Guiding-function reweighting: energy derivatives with finite variance

1. The averaging problem

Variational Monte Carlo evaluates quantum expectation values as averages over random electron positions x. For a real trial wave function Ψ, the positions are drawn with probability density Ψ²/Z, where Z = ∫Ψ² dx. We write ⟨O⟩ for the mean of a function O(x) under this density. The energy is E = ⟨E_L⟩, where E_L = (HΨ)/Ψ is the local energy and H is the Hamiltonian. All samples are taken to be independent.

Let Ψ depend on a parameter a. Differentiating E = ∫ΨHΨ dx/Z, with H Hermitian and independent of a, gives

G = ∂E/∂a = ⟨O⟩,   O = 2(E_L − E)(∂Ψ/∂a)/Ψ.   (1)

The generalized force on a is −G. If a is a nuclear coordinate, H depends on it too, and (1) is the part of the derivative that comes from the change of the wave function.

The node is the surface on which Ψ = 0. Let d be the signed distance from it. Suppose that Ψ crosses zero linearly while HΨ and ∂Ψ/∂a do not vanish there. Then O contains two factors of order 1/d and grows as 1/d², while the sampling density falls as d². The integrand of the mean, Ψ²O, stays finite. The integrand of the second moment, Ψ²O², grows as 1/d², and its integral diverges. The derivative exists, but its samples have infinite variance.

2. A hydrogen-like 2s state with a misplaced node

Take one electron bound to a fixed, singly charged donor in a model semiconductor with an isotropic parabolic band. The assumed effective mass is m* = 0.3, in electron masses, and the assumed dielectric constant is k = 12. The unit of length is k/m* Bohr radii, or 2.12 nm. The unit of energy is m*/k² hartree, or 56.7 meV. In these units

H = −∇²/2 − 1/r,

which is also the Hamiltonian of hydrogen with a fixed nucleus in atomic units. Choose the trial function

Ψ = (r − a) e^(−βr),   d = r − a.   (2)

Its node is a sphere of radius a. For a spherical function ∇²Ψ = Ψ″ + 2Ψ′/r, so

E_L = −β²/2 + (β − 1)/r + (β − 1/r)/d.

We differentiate with respect to a at fixed β, which gives (∂Ψ/∂a)/Ψ = −1/d, and then evaluate everything at β = 1 − 1/a with a > 1. Because (1/a − 1/r)/d = 1/(ar), this value of β cancels the terms in 1/r and leaves

E_L = −β²/2 + b/d,   b = 1 − 2/a.   (3)

For a = 2 the local energy is the constant −1/8, and Ψ is the 2s eigenfunction. For any other a the node is misplaced and E_L has a pole on it. We take a ≠ 2.

The radial probability density is p(r) = r²d² e^(−2βr)/N. The integral of rⁿe^(−2βr) from 0 to ∞ is n!/(2β)^(n+1). With the abbreviation g = a² − 5a + 7, this gives

N = g/(4β⁵),   μ = ⟨1/d⟩ = β(5 − 2a)/(2g),   ⟨1/d²⟩ = β²/g.

The energy is E = −β²/2 + bμ, and (1) becomes

O = −2b(1/d² − μ/d),   G = −2b(β²/g − μ²).   (4)

Near the node p ≈ p₀d², with p₀ = a²e^(−2βa)/N, and O ≈ −2b/d². The part of ⟨O²⟩ that comes from |d| > δ therefore grows as 8b²p₀/δ when δ goes to zero. This is the divergence to be removed.

3. The construction and the result

The Attaccalite–Sorella construction samples a guiding function Ψ_G that does not vanish at the node, and corrects for the change with a weight. We use three premises.

Premise 1. Ψ is real, continuous and normalizable. Its node is a smooth closed surface, near which Ψ is smooth and has a nonzero gradient.

Premise 2. A continuous function R(x), positive off the node, measures the distance to it: R/|d| has a positive, continuous limit at the node. For a cutoff ε > 0, the region R < ε, called the strip, is bounded. A continuous function R_ε equals R outside the strip and lies between cε and ε inside it, where c is a constant with 0 < c ≤ 1.

Premise 3. Inside the strip R²|O| ≤ A for some constant A, so O is at most of order 1/d². Outside the strip Ψ²O² has a finite integral.

Define the guiding function and the weight by

Ψ_G = |Ψ| R_ε/R,   w = Ψ²/Ψ_G² = (R/R_ε)².   (5)

Both |Ψ| and R vanish in proportion to |d|, so Ψ_G has a finite, nonzero value at the node. It is bounded in the strip and equals |Ψ| outside, so Z_G = ∫Ψ_G² dx is finite. The weight is 1 outside the strip and of order d²/ε² near the node.

Write ⟨…⟩_G for a mean under the density Ψ_G²/Z_G. From M samples xᵢ of this density, form the estimate

Ĝ = Σ wᵢOᵢ / Σ wᵢ.   (6)

The result has two parts.

(A) For every ε > 0, ⟨wO⟩_G/⟨w⟩_G = ⟨O⟩ = G, and Ĝ converges to G as M grows. The cutoff introduces no bias into this limit.

(B) The product wO is bounded in the strip, and its variance under the guided density is finite.

For the donor we choose R = |d| and R_ε = max(|d|, ε), so that c = 1. Inside the strip,

Ψ_G = ε e^(−βr),   w = d²/ε²,   wO = −2b(1 − μd)/ε².   (7)

Here d²O is bounded in the strip and O is bounded outside it, so the premises hold.

4. First derivation: change of measure and the central limit theorem

This route works with integrals over the electron position.

Step 1: the mean exists. In the strip, Ψ²|O| = (Ψ/R)² R²|O| is a product of bounded factors on a bounded region. Outside, the integral of Ψ²|O| is finite by the Cauchy–Schwarz inequality, since Ψ² and Ψ²O² both have finite integrals there.

Step 2: the cutoff cancels. By (5), Ψ_G²w = Ψ² off the node, and the node itself has no volume. Hence

⟨wO⟩_G = (1/Z_G) ∫Ψ²O dx = (Z/Z_G)⟨O⟩,

⟨w⟩_G = (1/Z_G) ∫Ψ² dx = Z/Z_G.

The whole dependence on ε sits in the common factor Z/Z_G, which cancels in the quotient. By the strong law of large numbers, the numerator and denominator of (6), each divided by M, converge to these two means. The second mean is positive, so Ĝ converges to G. This proves (A).

Step 3: the product is bounded. In the strip,

|wO| = R²|O|/R_ε² ≤ A/(cε)².

Outside the strip w = 1 and Ψ_G² = Ψ². Splitting the second moment into these two regions gives

⟨(wO)²⟩_G ≤ A²/(cε)⁴ + (1/Z_G) ∫_outside Ψ²O² dx.

The right side is finite by Premise 3. This proves (B).

Step 4: the error bar. Define Y = w(O − G). Its guided mean is zero by Step 2. Its variance is finite by Step 3 and because w ≤ 1/c². Subtracting G from (6) gives

Ĝ − G = (Σ Yᵢ/M) / (Σ wᵢ/M).

The central limit theorem applies to the numerator, and the denominator converges to ⟨w⟩_G. By Slutsky's theorem, a denominator that converges to a nonzero constant may be replaced by that constant in the limiting distribution. Thus √M (Ĝ − G) tends to a normal distribution with mean zero and variance

σ² = ⟨w²(O − G)²⟩_G / ⟨w⟩_G² = ⟨w(O − G)²⟩ / ⟨w⟩_G.   (8)

The second form follows by applying Step 2 to the function w(O − G)². In this limit the error bar is σ/√M.

Step 5: small cutoffs for the donor. As ε goes to zero, ⟨w⟩_G tends to 1. Inside the strip, the leading term of the integrand p w (O − G)² is the constant 4b²p₀/ε². The strip has width 2ε, so it contributes 8b²p₀/ε. Outside, the leading term is 4b²p₀/d², and the two sides together contribute another 8b²p₀/ε. Terms less singular in d drop out of the limit of εσ², so

εσ² → 16b²p₀   as ε → 0.   (9)

The variance is finite at each positive cutoff, and the divergence of Section 2 returns as the cutoff is removed.

5. Second derivation: tail probabilities and random selection

This route works with the probabilities of large sample values and with a geometric selection of samples. It uses no step of Section 4. It adds three conditions: R_ε ≥ R, so that w ≤ 1; O is bounded outside the strip; and R²O is continuous on the strip and its boundary, with a nonzero value at the node. The donor meets all three.

Step 1: tails decide which moments exist. For a random variable X, let T(y) be the probability that |X| exceeds y. The mean of |X| is the integral of T(y) from 0 to ∞, and the mean of X² is the integral of 2yT(y). If T falls as y^(−γ), the mean is finite for γ > 1 and the second moment is finite for γ > 2. Otherwise the respective integral diverges.

Step 2: the tail of the weighted observable. Consider a sampling density that behaves as |d|^q at the node, with 0 ≤ q ≤ 2, and whose weight is bounded away from the node. A sample falls within a small distance δ of the node with probability proportional to δ^(q+1). The weight, which is Ψ² divided by the sampling density up to a constant, behaves as |d|^(2−q) near the node. Therefore |wO| behaves as |d|^(−q) there. Away from the node wO is bounded, because both factors are.

For q > 0, a value above a large threshold y requires the sample to lie in a layer whose thickness is proportional to y^(−1/q). The probability of that layer gives

T(y) ∝ y^(−γ),   γ = (q + 1)/q.   (10)

Unguided sampling has q = 2 and γ = 3/2, so the mean exists and the variance does not. For the donor, the layer is |d| < (2|b|/y)^(1/2) to leading order. Integrating p₀d² across it gives

T(y) ≈ (2/3) p₀ (2|b|/y)^(3/2).

By (10), the variance becomes finite for q < 1. The guiding function (5) has q = 0, for which the tail disappears altogether: wO has a finite limit at the node. It is then continuous on a closed, bounded strip and has a largest magnitude there. Since O is bounded outside, there is a number K with T(y) = 0 for all y ≥ K. The second moment is at most the integral of 2y from 0 to K, which is K². This proves (B). For the donor, (4) and (7) give the bound

K = 2|b|(1 + |μ|ε)/ε².   (11)

Step 3: select samples geometrically. Because w ≤ 1, the graph of Ψ² lies on or below the graph of Ψ_G². Give each guided sample xᵢ a random height, uniform between 0 and Ψ_G²(xᵢ). The pairs of position and height are then uniformly distributed in the region under the upper graph.

Set Jᵢ = 1 if the pair also lies under the lower graph, and Jᵢ = 0 otherwise. A uniform distribution restricted to a subregion is uniform in that subregion. The selected positions are therefore independent samples of Ψ²/Z, whatever the value of ε. The selected fraction tends to the ratio of the two volumes, which is positive. The mean of O exists by Step 2, so the strong law of large numbers gives

Σ JᵢOᵢ / Σ Jᵢ → G.

Step 4: replace the selection by its probability. At a given position, J equals 1 with probability Ψ²/Ψ_G² = w. The variables J − w and (J − w)O thus have mean zero at each position. Their absolute values have finite means, because those of JO and wO do. Their sample averages consequently tend to zero.

We may therefore replace Jᵢ by wᵢ in both the numerator and the denominator without changing either limit. The quotient becomes (6), so Ĝ converges to G. The two sample averages in (6) also converge to ⟨wO⟩_G and ⟨w⟩_G, whose quotient must then be G. This proves (A).

The replacement is the step that removes the infinite variance. At a given position, the random selection gives JO a variance w(1 − w)O². This grows as 1/d² where the guided density is nonzero, and its mean diverges. The product wO has no such contribution.

Step 5: a finite number of samples. From (6), |Ĝ| is at most MK divided by the largest of the M weights. For |Ĝ| to exceed y, every weight must therefore be smaller than u = MK/y.

For small u, the condition w < u confines a sample to the layer R < ε√u. The guided density is bounded there, so the probability is at most C√u for some constant C. For the donor its leading term is 2p₀ε³⟨w⟩_G √u. Independence of the samples then gives, for large y,

Probability(|Ĝ| > y) ≤ C^M (MK/y)^(M/2).   (12)

By Step 1, the quotient Ĝ itself has a finite variance for M ≥ 5.

For M = 1 the weight cancels, and Ĝ is the value of O at one guided sample. Its tail falls as y^(−1/2), so it has no finite mean. The absence of bias in (A) thus refers to the quotient of the means and to the limit of large M. It does not assert that the mean of Ĝ equals G at each M.

6. Numbers for the model donor

Place the node at a = 2.2, which is 4.66 nm. Then β = 0.545, b = 0.0909, μ = 0.195 and p₀ = 0.101. The energy is E = −0.1311, and (4) gives G = −0.05750. With the assumed mass and dielectric constant, the model's derivative is −1.54 meV/nm.

The table gives the guided means and the variance (8), obtained by radial integration, in the units of Section 2.

ε | ⟨w⟩_G | ⟨wO⟩_G | quotient | σ²
0.01 | 1.000 | −0.05750 | −0.05750 | 1.33
0.1 | 0.9999 | −0.05749 | −0.05750 | 0.125
1 | 0.8855 | −0.05091 | −0.05750 | 0.00894
2 | 0.5257 | −0.03022 | −0.05750 | 0.00677

The quotient is the same in every row, while the variance depends on the cutoff. For the first row, the limiting law (9) gives σ² ≈ 1.33. For the second row, (11) bounds every weighted sample in magnitude by K = 18.5.

To reach an error bar σ/√M equal to 1 percent of |G|, one needs M = 4.0 × 10⁶ samples at ε = 0.01, and M = 2.7 × 10⁴ samples at ε = 1.

For very large ε, the guided density becomes proportional to e^(−2βr) and the weight to d². Equation (8) then tends to ⟨1/d²⟩⟨d²(O − G)²⟩ = 0.0202, which exceeds the value at ε = 1. Since σ² is continuous in ε and diverges at small ε, it has a minimum at a finite cutoff. By (A), the cutoff can be tuned to this minimum without shifting the limit of the estimate.

The minimum is a broad dip between ε = 1 and ε = 2 in the plot of the variance (8) against the cutoff, drawn for the node at a = 2.2. At small cutoffs the curve follows the law 16b²p₀/ε of (9), and at large cutoffs it climbs back to the limit 0.0202.

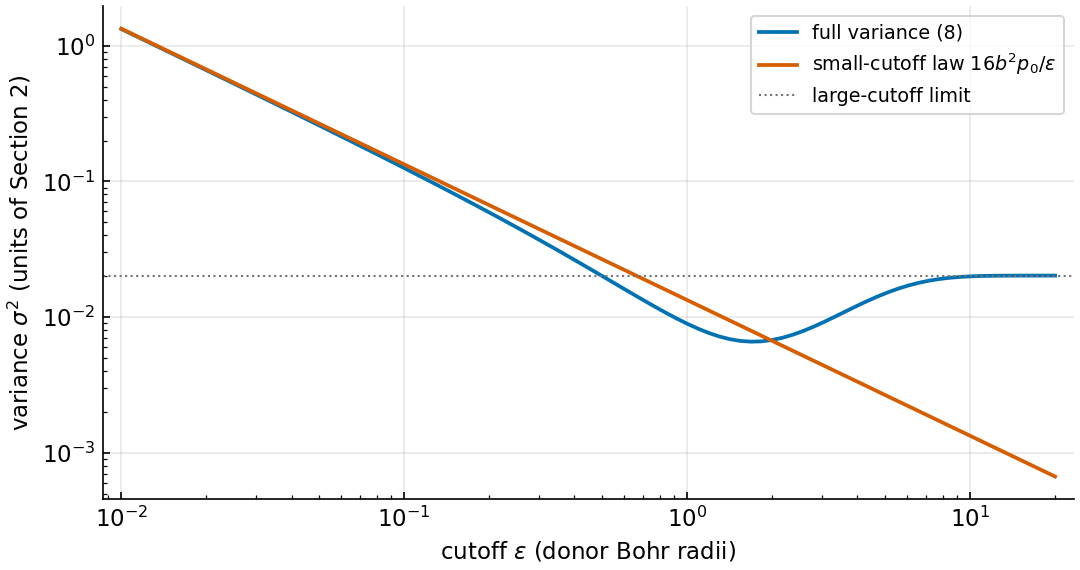

7. What each route assumes

Both routes assume independent samples, a smooth closed node that Ψ crosses linearly, a function R proportional to |d| near it, and an R_ε that stays of order ε in the strip. Both treat E in (1) as a known constant. If E is estimated too, write D = (∂Ψ/∂a)/Ψ and G = 2(⟨E_L D⟩ − ⟨E_L⟩⟨D⟩). For the donor, each of these three observables satisfies Premise 3, so (A) and (B) hold for each average. The variance (8) refers to known E.

The first route needs an upper bound on R²|O| in the strip and a finite integral of Ψ²O² outside it. It needs neither w ≤ 1 nor a limiting form of O at the node, and it allows O to be unbounded away from the node. It uses the law of large numbers, the central limit theorem and Slutsky's theorem. Its error bar (8) is a statement about the limit of large M.

The second route needs w ≤ 1, so that the weight can serve as a probability. It needs a continuous, nonzero limit of R²O at the node to fix the tail exponents, and a bounded O outside the strip to obtain the overall bound K. It uses the law of large numbers and no central limit theorem. Under these stronger conditions it gives the threshold q < 1 for a finite variance of wO, and a finite variance of the quotient Ĝ for every M ≥ 5.